EXAMINATION SOLUTION KEY: MASS POLARISATION IN ¹²C⁴⁺ (20 marks)

QUESTION

A nucleus of mass M and charge Ze binds two electrons of mass m. (a) Show by two methods that removing the centre of mass gives reduced-mass scaling plus the Hughes–Eckart term p₁·p₂/M. Show also that for orbital products this term vanishes in 1sns and 1snd and shifts 1s2p by

ΔE = ±(m/M) · 512 (ZᵢZₐ)⁵/(2Zᵢ + Zₐ)⁸ Eₕ, plus for ¹P, minus for ³P.

(b) Evaluate the shift for 2³P and 2¹P of ¹²C⁴⁺. (c) State what each method assumes.

CONVENTIONS

The Hamiltonian is non-relativistic, with Coulomb forces V between point charges. The reduced mass is μ = mM/(m + M). The inner orbital u is a hydrogenic 1s function of charge Zᵢ, and the outer orbital v is a hydrogenic function of charge Zₐ. Orbital integrals are in atomic units (ħ = m = a₀ = 1, energy unit Eₕ), where 1/M becomes m/M. The shift is kept to first order in m/M, so the orbitals are those for a fixed nucleus. With α = Zᵢ and β = Zₐ/2,

u = √(α³/π) exp(−αr), v = √(β⁵/π) z exp(−βr) for 2p, m_l = 0.

The term p₁·p₂ is a scalar free of spin, so m_l = 0 serves for the whole term. The spatial function is

Ψ± = [u(1)v(2) ± v(1)u(2)]/√2,

with plus for the singlet and minus for the triplet. The 2p orbital is orthogonal to u, so Ψ± is normalised. For an outer s orbital with overlap s = ⟨u|v⟩, |s| < 1, the squared norm is 1 ± s², and expectation values are divided by it.

METHOD A: COORDINATES AND GRADIENTS (8 marks)

A1. Separation. Let x₁, x₂, x_N be the laboratory positions, and set

rᵢ = xᵢ − x_N, R = (m x₁ + m x₂ + M x_N)/M_t, M_t = M + 2m.

The chain rule gives, for i = 1, 2,

∇(xᵢ) = ∇ᵢ + (m/M_t)∇_R,
∇(x_N) = −∇₁ − ∇₂ + (M/M_t)∇_R.

Insert these in T = −(ħ²/2m)[∇(x₁)² + ∇(x₂)²] − (ħ²/2M)∇(x_N)². The terms in ∇ᵢ·∇_R are −ħ²/M_t from the electrons and +ħ²/M_t from the nucleus, so they cancel. The rest is

T = −(ħ²/2M_t)∇_R² − (ħ²/2μ)(∇₁² + ∇₂²) − (ħ²/M)∇₁·∇₂.

With pᵢ = −iħ∇ᵢ the internal Hamiltonian is

H = (p₁² + p₂²)/2μ + V(r₁, r₂) + p₁·p₂/M.

A2. Scaling. Put rᵢ = (m/μ)sᵢ in the first two terms of H. Since p² acquires the factor (μ/m)² and V is homogeneous of degree −1, both terms become μ/m times their form with mass m. Their eigenvalues are therefore (μ/m)E∞, where E∞ belongs to a fixed nucleus.

A3. Exchange. For the 2p outer orbital,

⟨Ψ±|p₁·p₂|Ψ±⟩ = ⟨u|p|u⟩·⟨v|p|v⟩ ± ⟨u|p|v⟩·⟨v|p|u⟩.

Each orbital has definite parity and p is odd, so the first product is zero. The second is ±|⟨u|p|v⟩|². If v is an s or d orbital, u and v have equal parity and the second product is zero too. Division by the norm leaves zero, so the term vanishes for 1sns and 1snd.

A4. Integral for 2p. The x and y components vanish because their integrands are odd in x or y. Integration by parts moves the z derivative onto u, and ∂u/∂z = −α(z/r)u:

⟨u|∂/∂z|v⟩ = α⟨u|(z/r)|v⟩
= α √(α³β⁵)/π · (4π/3) · ∫₀^∞ r³ exp[−(α+β)r] dr
= α √(α³β⁵)/π · (4π/3) · 6/(α+β)⁴
= 8(αβ)^(5/2)/(α+β)⁴.

Squaring and inserting α = Zᵢ, β = Zₐ/2 gives

|⟨u|p|v⟩|² = 64(αβ)⁵/(α+β)⁸ = 512(ZᵢZₐ)⁵/(2Zᵢ+Zₐ)⁸.

Multiplication by ±m/M gives the stated ΔE.

METHOD B: MOMENTUM DISTRIBUTION (8 marks)

B1. Separation. Work in the frame of zero total momentum. The nuclear momentum is then −(p₁ + p₂), and the state is described by an amplitude Φ(p₁, p₂). The kinetic energy is

(p₁² + p₂²)/2m + (p₁ + p₂)²/2M = (p₁² + p₂²)/2μ + p₁·p₂/M.

An electron–nucleus force changes pᵢ by q and the nuclear momentum by −q. An electron–electron force changes p₁ by q and p₂ by −q. Both keep the total at zero and act on Φ as they do for a fixed nucleus. This is the internal Hamiltonian, obtained without a change of coordinates.

B2. Scaling. Without the last term, H₀ = T + V with T proportional to 1/μ. The Hellmann–Feynman theorem gives dE/dμ = −⟨T⟩/μ. For a bound eigenstate with Coulomb forces the virial theorem gives ⟨T⟩ = −E. Hence dE/dμ = E/μ, and E = (μ/m)E∞.

B3. Exchange. Let ũ and ṽ be the orbitals in momentum space. The joint momentum density is

|Φ±|² = ½[|ũ(p₁)|²|ṽ(p₂)|² + |ṽ(p₁)|²|ũ(p₂)|²] ± Re[ũ*(p₁)ṽ(p₁)ṽ*(p₂)ũ(p₂)].

The densities |ũ|² and |ṽ|² are even in p, so the square bracket with the factor ½ contributes nothing to the mean of p₁·p₂. The last term gives ±|D|², with D = ∫ p ũ*ṽ d³p. For an outer s or d orbital ũ*ṽ is even, so D = 0, whatever the norm. For 2p the mean of p₁·p₂ is positive in the singlet and negative in the triplet, provided D ≠ 0, which B4 shows.

B4. Integral for 2p. With ũ(p) = (2π)^(−3/2) ∫ exp(−ip·r) u d³r, the function exp(−αr) transforms to (2π)^(−3/2) 8πα/(α²+p²)², and a factor z becomes i∂/∂p_z. Therefore

ũ = (2√2/π) α^(5/2)/(α²+p²)²,
ṽ = −i (8√2/π) β^(7/2) p_z/(β²+p²)³.

The angular mean of p_z² is p²/3, so

D_z = −i (128/3π) α^(5/2)β^(7/2) J, J = ∫₀^∞ p⁴ dp/[(α²+p²)²(β²+p²)³].

To find J, first take G = ∫₀^∞ p⁴ dp/[(α²+p²)²(β²+p²)²]. For α ≠ β,

p²/[(α²+p²)(β²+p²)] = [α²/(α²+p²) − β²/(β²+p²)]/(α²−β²).

Square this and use

∫₀^∞ dp/(α²+p²)² = π/4α³,
∫₀^∞ dp/[(α²+p²)(β²+p²)] = π/[2αβ(α+β)].

The result is

G = [πα/4 + πβ/4 − παβ/(α+β)]/(α²−β²)² = π/[4(α+β)³],

which holds at α = β by continuity. Differentiating G under the integral sign gives ∂G/∂β = −4βJ, so

J = 3π/[16β(α+β)⁴], D_z = −8i(αβ)^(5/2)/(α+β)⁴.

The other components of D vanish by oddness. Thus |D|² = 64(αβ)⁵/(α+β)⁸ = 512(ZᵢZₐ)⁵/(2Zᵢ+Zₐ)⁸, and multiplication by ±m/M again gives ΔE.

EVALUATION FOR ¹²C⁴⁺ (2 marks)

The atomic mass is 12 amu. Subtracting six electron masses, with the mass equivalent of the electronic binding energy set to zero, gives m/M = 4.573 × 10⁻⁵. The orbital charges are assumed to be Zᵢ = 6 and Zₐ = 5 for both terms: the inner electron sees the bare nucleus and the outer one sees it fully screened by one electron.

ΔE is plotted for both terms against the outer charge Zₐ, with Zᵢ = 6 and the ¹²C nuclear mass held fixed. The singlet and triplet shifts are equal and opposite, and their magnitude grows steeply with Zₐ, so the result is sensitive to the screening assumed. The vertical line marks the value used here, Zₐ = 5.

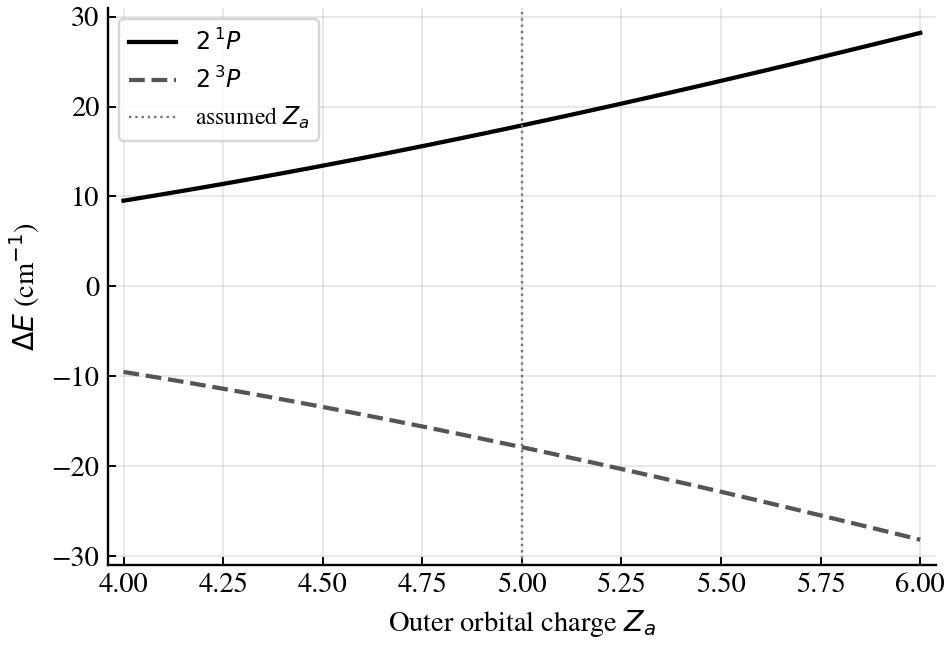

Factor 512(ZᵢZₐ)⁵/(2Zᵢ+Zₐ)⁸: 1.784
2¹P: ΔE = +2.22 meV, or +17.9 cm⁻¹
2³P: ΔE = −2.22 meV, or −17.9 cm⁻¹

In this model mass polarisation adds 35.8 cm⁻¹ to the difference E(2¹P) − E(2³P). Separately, reduced-mass scaling lowers the magnitude of each fixed-nucleus energy by the fraction m/(M+m) = 4.573 × 10⁻⁵.

WHAT EACH METHOD ASSUMES (2 marks)

Both: non-relativistic motion, point charges with Coulomb forces, a single symmetrised orbital product, hydrogenic orbitals, and first order in m/M for the shift.

Method A: V depends on relative positions, so that R separates; V is homogeneous of degree −1; the orbitals decay at infinity, so that the integration by parts has no boundary term.

Method B: total momentum is conserved and set to zero; the Hellmann–Feynman and virial theorems apply to the bound eigenstates of H₀; the orbitals have Fourier transforms.